# Centre-of-mass correction to the Einstein crystal method for a compound

## Problem

A periodic cell of volume $V$ holds $N$ = 108 atoms on fcc sites at $T$ = 900 K. It consists of $3\times3\times3$ cubes of assumed edge $a$ = 4.1 Å. Two fillings are considered:

- **(a)** All atoms are Al, of mass 26.98 amu.
- **(b)** In a model compound Al₃Hf, the 27 cube corners carry Hf, of mass 178.49 amu, and the 81 face centres carry Al.

The nuclei are classical, and each stays near its own lattice site. The potential energy $U$ is independent of the nuclear masses and unchanged by a uniform translation. With displacements $\mathbf u_i$ and mass fractions $\mu_i=m_i/\sum_j m_j$, the centre-of-mass displacement and the Einstein potential are

$$\mathbf X=\sum_i\mu_i\mathbf u_i,\qquad U_E=\tfrac12\sum_i k_i|\mathbf u_i|^2 .$$

Every spring has the assumed value $k_i=k_s$ = 3 eV/Å². Ab initio molecular dynamics switches from $U_E$ to $U$ at $\mathbf X=0$ and yields

$$\Delta F_{\rm fixed}=-k_BT\ln\frac{Z^c}{Z_E^c},\qquad Z^c=\int\delta(\mathbf X)\,e^{-U/k_BT}\,d^{3N}u ,$$

where $Z_E^c$ is the same integral with $U_E$. The unconstrained crystal and Einstein crystal have Helmholtz free energies $F$ and $F_E$ and configuration integrals $Z$ and $Z_E$. Find the correction $C$ in

$$F=F_E+\Delta F_{\rm fixed}+C .$$

## Wrong attempt for the compound

**Line 1.** The constraint multiplies each configuration integral by the probability density of $\mathbf X$ at the origin: $Z^c=Z\,p(0)$ and $Z_E^c=Z_E\,p_E(0)$. Hence $C=k_BT\ln[p(0)/p_E(0)]$.

**Line 2.** In the crystal, $\mathbf X$ is uniform over a primitive cell of volume $v=V/N_c$. The compound has $N_c$ = 27 primitive cells, so $p(0)=N_c/V$.

**Line 3.** The $N$ equal springs hold the centre of mass with total stiffness $Nk_s$. Each component of $\mathbf X$ then has variance $k_BT/(Nk_s)$, and $p_E(0)=[Nk_s/(2\pi k_BT)]^{3/2}$.

**Line 4.** Therefore

$$C_{\rm wrong}=k_BT\ln\left[\frac{N_c}{V}\left(\frac{2\pi k_BT}{Nk_s}\right)^{3/2}\right],$$

which gives the **wrong answer** of -1084.4 meV per cell.

## The symptom

The momentum integrals of the crystal and the Einstein crystal are equal, so

$$F-F_E=-k_BT\ln(Z/Z_E).$$

At fixed $U$ and fixed springs, this difference contains no mass.

Test the attempt on a two-atom cell with $U=\tfrac12\kappa|\mathbf d|^2$, where $\mathbf d=\mathbf u_1-\mathbf u_2$. The change of variables to $(\mathbf X,\mathbf d)$ has a Jacobian of unit magnitude. At $\mathbf X=0$ we have $\mathbf u_1=\mu_2\mathbf d$ and $\mathbf u_2=-\mu_1\mathbf d$, so $U_E=\tfrac12k_s(\mu_1^2+\mu_2^2)|\mathbf d|^2$. The ratio of the two Gaussian integrals gives

$$\Delta F_{\rm fixed}=\tfrac32k_BT\ln\frac{\kappa}{k_s(\mu_1^2+\mu_2^2)} .$$

This depends on the masses, and $C_{\rm wrong}$ has no mass dependence to cancel it. Replacing two equal masses by those of Al and Hf shifts the attempt's $F-F_E$ by -50.5 meV, although the shift must be zero.

## The faulty line

**Line 3 is at fault.** The quantity $k_BT/(Nk_s)$ is the variance of a component of the unweighted mean $N^{-1}\sum_i\mathbf u_i$. The simulation fixes the mass-weighted mean $\mathbf X$, which is a different coordinate when the masses differ.

## Mended derivation

**Crystal.** By translation invariance, each value of $\mathbf X$ contributes the same $Z^c$, and integration over the box gives a factor $V$. The permutations of like atoms among their sites cancel the factorials for identical atoms in $Z$. However, $N_c$ of these permutations are lattice translations, which the integral over $\mathbf X$ has already covered. Each configuration is thus counted $N_c$ times, and

$$Z=\frac{V}{N_c}Z^c ,$$

which confirms line 2.

**Einstein crystal.** The Cartesian components of the $\mathbf u_i$ are independent Gaussian variables with zero mean and variance $k_BT/k_i$. Each component of $\mathbf X$ is therefore Gaussian, with

$$\sigma^2=k_BT\sum_i\frac{\mu_i^2}{k_i},\qquad p_E(0)=(2\pi\sigma^2)^{-3/2}.$$

**Result.** Line 1 now gives

$$\boxed{F=F_E+\Delta F_{\rm fixed}+k_BT\ln\left[\frac{N_c}{V}\left(2\pi k_BT\sum_i\frac{\mu_i^2}{k_i}\right)^{3/2}\right]}$$

**Checks.** For the two-atom cell, the factor $\mu_1^2+\mu_2^2$ cancels and leaves a result free of masses:

$$F-F_E=k_BT\ln\left[\frac1v\left(\frac{2\pi\kappa k_BT}{k_s^2}\right)^{3/2}\right].$$

For case (a), $\mu_i=1/N$, $k_i=k_s$ and $N_c=N$, so the equal-mass formula is recovered:

$$C=k_BT\ln\left[\frac NV\left(\frac{2\pi k_BT}{Nk_s}\right)^{3/2}\right].$$

## Size of the error

For equal springs, the true variance exceeds that of line 3 by the factor

$$g=N\sum_i\mu_i^2=1+\frac{\overline{(m-\bar m)^2}}{\bar m^2},$$

where bars denote averages over the atoms. Hence

$$C_{\rm wrong}-C=-\tfrac32k_BT\ln g\le0 .$$

With $k_BT$ = 77.56 meV, the two model cells give:

| Quantity | (a) Al | (b) Al₃Hf |
|---|---|---|
| $N_c$ | 108 | 27 |
| $g$ | 1 | 2.023 |
| $\sigma$ (Å) | 0.0155 | 0.0220 |
| $C$ with the equal-mass variance (meV per cell) | -976.9 | -1084.4 |
| Correct $C$ (meV per cell) | -976.9 | -1002.4 |
| Error (meV per cell) | 0 | -82.0 |

The equal-mass variance is correct for the pure Al cell. For the compound, with $N_c$ = 27, it makes $F$ too low by **82.0 meV per cell**, or 0.759 meV per atom.

The error contains neither $a$ nor $k_s$. At fixed composition $g$ is independent of $N$, so the error per atom falls as $1/N$.

The correct $C$ touches the constant $C_{\rm wrong}$ only where all masses are equal, and lies above it for both lighter and heavier corner atoms. The figure shows both against the mass of the 27 corner atoms of cell (b), with Al on the face centres and with $N_c$ = 27, $T$ = 900 K, $a$ = 4.1 Å and $k_s$ = 3 eV/Å² held fixed. At the mass of Hf, the gap between the curves is the 82.0 meV per cell found above.

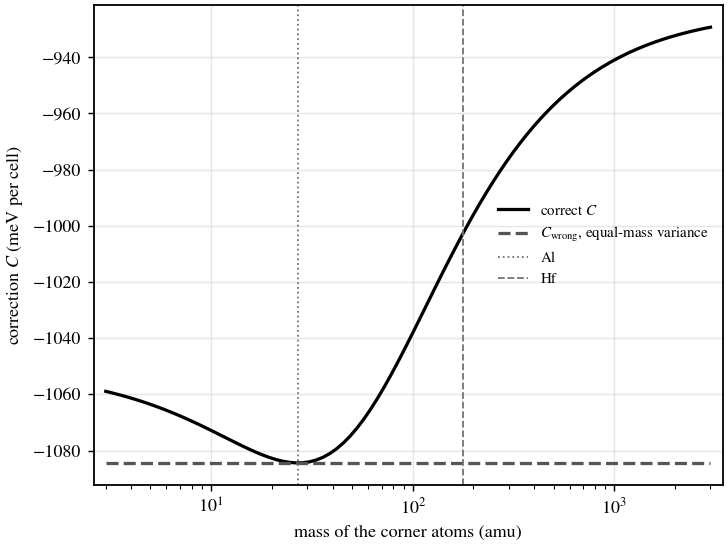

